Dear colleague,

The pole energies and widths of two leaky film states fix the thickness of the film and the strength of its tunnel barrier, once the effective mass is chosen. Here is the problem in numbers, followed by the inversion and its error budget.

\textbf{Model and readings.} An electron moves along $z$ in a model semiconductor film, with zero momentum parallel to the film. A hard wall at $z=0$ imposes $\psi(0)=0$. A thin barrier at $z=a$ is represented by
\begin{equation}
V(z)=\frac{\hbar^2\lambda}{2m}\,\delta(z-a),\qquad \lambda>0 .
\end{equation}
The potential is zero elsewhere, and the mass is $m=0.1\,m_e$ on both sides, an assumed value. This is also the radial problem of a delta shell for $l=0$. With time dependence $e^{-iEt/\hbar}$, a resonance is an outgoing solution with complex energy
\begin{equation}
E_n-\frac{i\Gamma_n}{2}=\frac{\hbar^2k_n^2}{2m},\qquad \mathrm{Re}\,k_n>0,\quad \mathrm{Im}\,k_n<0 .
\end{equation}
The following readings are made for this exercise and rounded as data are. They represent fitted pole energies and widths of the two lowest resonances, with independent standard uncertainties:

\begin{center}
\begin{tabular}{lll}
$n$ & $E_n$ (meV) & $\Gamma_n$ (meV)\\
1 & $34.2\pm 0.1$ & $0.94\pm 0.02$\\
2 & $137.6\pm 0.4$ & $6.8\pm 0.1$
\end{tabular}
\end{center}

\textbf{Problem.} Infer $a$ and $\lambda$ from the first row, propagate its errors, and test the model on the second row.

\textbf{Pole condition.} Inside the film $\psi=\sin kz$; outside, $\psi=\sin(ka)\,e^{ik(z-a)}$. Integrating the Schr\"odinger equation across the barrier gives $\psi'(a^+)-\psi'(a^-)=\lambda\psi(a)$. If $\sin ka$ vanished, this would require $k\cos ka=0$, which is impossible for $k\ne0$. Division by $\sin ka$ therefore gives
\begin{equation}
ik-k\cot(ka)=\lambda .
\end{equation}
With $x=ka$ and $g=\lambda a$, writing the cotangent in exponentials turns this into
\begin{equation}
e^{2ix}=1-\frac{2ix}{g}.
\end{equation}

\textbf{A first estimate.} For $g\gg n\pi$, take the logarithm on the branch $2\pi i n$ and expand:
\begin{equation}
x=n\pi-\frac{x}{g}-\frac{ix^2}{g^2}+O(g^{-3}).
\end{equation}
Iteration, keeping the leading correction to each of the real and imaginary parts, yields
\begin{equation}
k_na\simeq n\pi\left(1-\frac1{\lambda a}\right)-i\left(\frac{n\pi}{\lambda a}\right)^2,
\qquad
\Gamma_n\simeq\frac{2\hbar^2(n\pi)^3}{m a^4\lambda^2}.
\end{equation}
Let $\rho=\Gamma_1/E_1$. At leading order $\rho\simeq4\pi/g^2$, so the ratio depends on $g$ alone. Your first row gives the estimate $g\simeq\sqrt{4\pi/\rho}=21.4$.

\textbf{Inversion without the expansion.} Put $x=u-iv$ and $\tau=v/u$. Since $x^2=u^2-v^2-2iuv$,
\begin{equation}
\rho=\frac{4\tau}{1-\tau^2},\qquad
\tau=\frac{\rho}{2+\sqrt{4+\rho^2}} .
\end{equation}
The real and imaginary parts of the exponential condition are
\begin{equation}
e^{2v}\cos2u=1-\frac{2v}{g},\qquad e^{2v}\sin2u=-\frac{2u}{g}.
\end{equation}
Subtract $\tau$ times the second from the first. The unknown $g$ cancels:
\begin{equation}
e^{2\tau u}\left(\cos2u-\tau\sin2u\right)=1,\qquad
g=-\frac{2u\,e^{-2\tau u}}{\sin2u}.
\end{equation}
A repulsive barrier requires $\sin2u<0$, which places the first resonance in $\pi/2<u<\pi$. There the left side of the equation for $u$ has derivative $-2(1+\tau^2)e^{2\tau u}\sin2u>0$. It rises from a negative value to $e^{2\pi\tau}>1$, so there is one root. The energy then sets the length scale:
\begin{equation}
a=\frac{\hbar u\sqrt{1-\tau^2}}{\sqrt{2mE_1}},\qquad \lambda=\frac{g}{a}.
\end{equation}
From your readings, $\tau=0.006871$, $u=2.9956$ and $g=19.98$. The first estimate of $g$ was too large.

The dimensionless barrier strength $g=\lambda a$ is plotted against the width $\Gamma_1$, with $E_1$ held at 34.2 meV, for the full inversion and for the first estimate $\sqrt{4\pi/\rho}$; the vertical line marks your reading of $\Gamma_1$. The estimate lies above the full inversion throughout the range shown, and the ratio of the two grows as the resonance broadens.

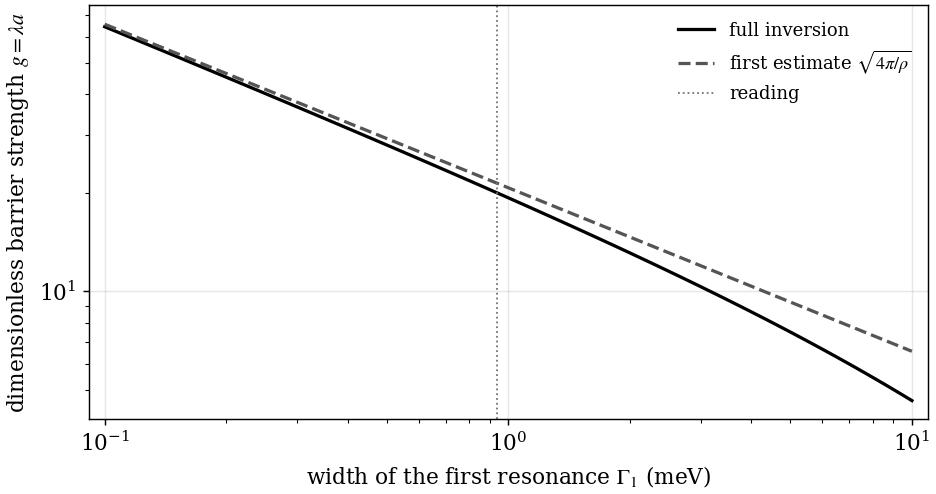

\textbf{How the errors carry through.} Differentiate the equation for $u$ and use $e^{2v}\sin2u=-2u/g$:
\begin{equation}
\frac{du}{d\tau}=-\frac{g+1}{2(1+\tau^2)} .
\end{equation}
Differentiating the formula for $g$ then gives
\begin{equation}
\frac{d\ln g}{d\tau}=-\frac{1}{2(1+\tau^2)}\left[\frac{(g+1)^2}{u}-4\tau(g+1)\right]-2u .
\end{equation}
From the relation between $\rho$ and $\tau$, $d\tau/d\ln\rho=c$ with $c=\tau(1-\tau^2)/(1+\tau^2)$. Define the positive sensitivities
\begin{equation}
p=-c\,\frac{d\ln g}{d\tau},\qquad
q=c\left[\frac{g+1}{2u(1+\tau^2)}+\frac{\tau}{1-\tau^2}\right].
\end{equation}
Here $q=-\partial\ln a/\partial\ln\rho$ at fixed $E_1$. For small errors,
\begin{equation}
\begin{aligned}
\frac{\delta g}{g}&=p\left(\frac{\delta E_1}{E_1}-\frac{\delta\Gamma_1}{\Gamma_1}\right),\\
\frac{\delta a}{a}&=-\left(\tfrac12-q\right)\frac{\delta E_1}{E_1}-q\,\frac{\delta\Gamma_1}{\Gamma_1},\\
\frac{\delta\lambda}{\lambda}&=\left(\tfrac12+p-q\right)\frac{\delta E_1}{E_1}-(p-q)\frac{\delta\Gamma_1}{\Gamma_1}.
\end{aligned}
\end{equation}
The data give $p=0.544$ and $q=0.0241$. The width reading thus acts strongly on $\lambda$ and weakly on $a$. Because the two readings have independent errors, the two terms in each line add in quadrature.

\textbf{Answer.} The inferred parameters are
\begin{equation}
\begin{aligned}
g&=19.98\pm 0.23,\\
a&=(9.998\pm 0.015)\ \mathrm{nm},\\
\lambda&=(1.998\pm 0.023)\ \mathrm{nm}^{-1}.
\end{aligned}
\end{equation}
The integrated barrier strength is
\begin{equation}
\int V\,dz=\frac{\hbar^2\lambda}{2m}=(0.761\pm 0.009)\ \mathrm{eV\,nm}.
\end{equation}
These uncertainties hold at the assumed mass. For fixed readings, changing $m$ leaves $g$ unchanged, while $a\propto m^{-1/2}$, $\lambda\propto m^{1/2}$ and $\int V\,dz\propto m^{-1/2}$.

\textbf{Test on the second row.} For known $g$, eliminate $v$ from the two real equations:
\begin{equation}
f(u)=-\frac{2u}{g}\cot2u-1+\frac1g\ln\left(\frac{-2u}{g\sin2u}\right)=0 .
\end{equation}
The second resonance lies in $3\pi/2<u<2\pi$. Its root is unique, because $f$ runs from $-\infty$ to $+\infty$ and
\begin{equation}
g f'(u)=4u\left(\cot2u-\frac1{2u}\right)^2+4u>0 .
\end{equation}
With $v=\tfrac12\ln[-2u/(g\sin2u)]$, the central parameter values predict
\begin{equation}
E_2=137.7\ \mathrm{meV},\qquad
\Gamma_2=6.83\ \mathrm{meV}.
\end{equation}
Both predictions differ from your readings by less than the stated reading uncertainties. The second row therefore supports the hard-wall and delta-barrier description. It cannot test the assumed mass: the ratios $E_2/E_1$ and $\Gamma_2/\Gamma_1$ depend on $g$ alone, and $g$ came from $\Gamma_1/E_1$. An independent measurement of $a$ would supply the missing information, through
\begin{equation}
m=\frac{\hbar^2u^2(1-\tau^2)}{2E_1a^2}.
\end{equation}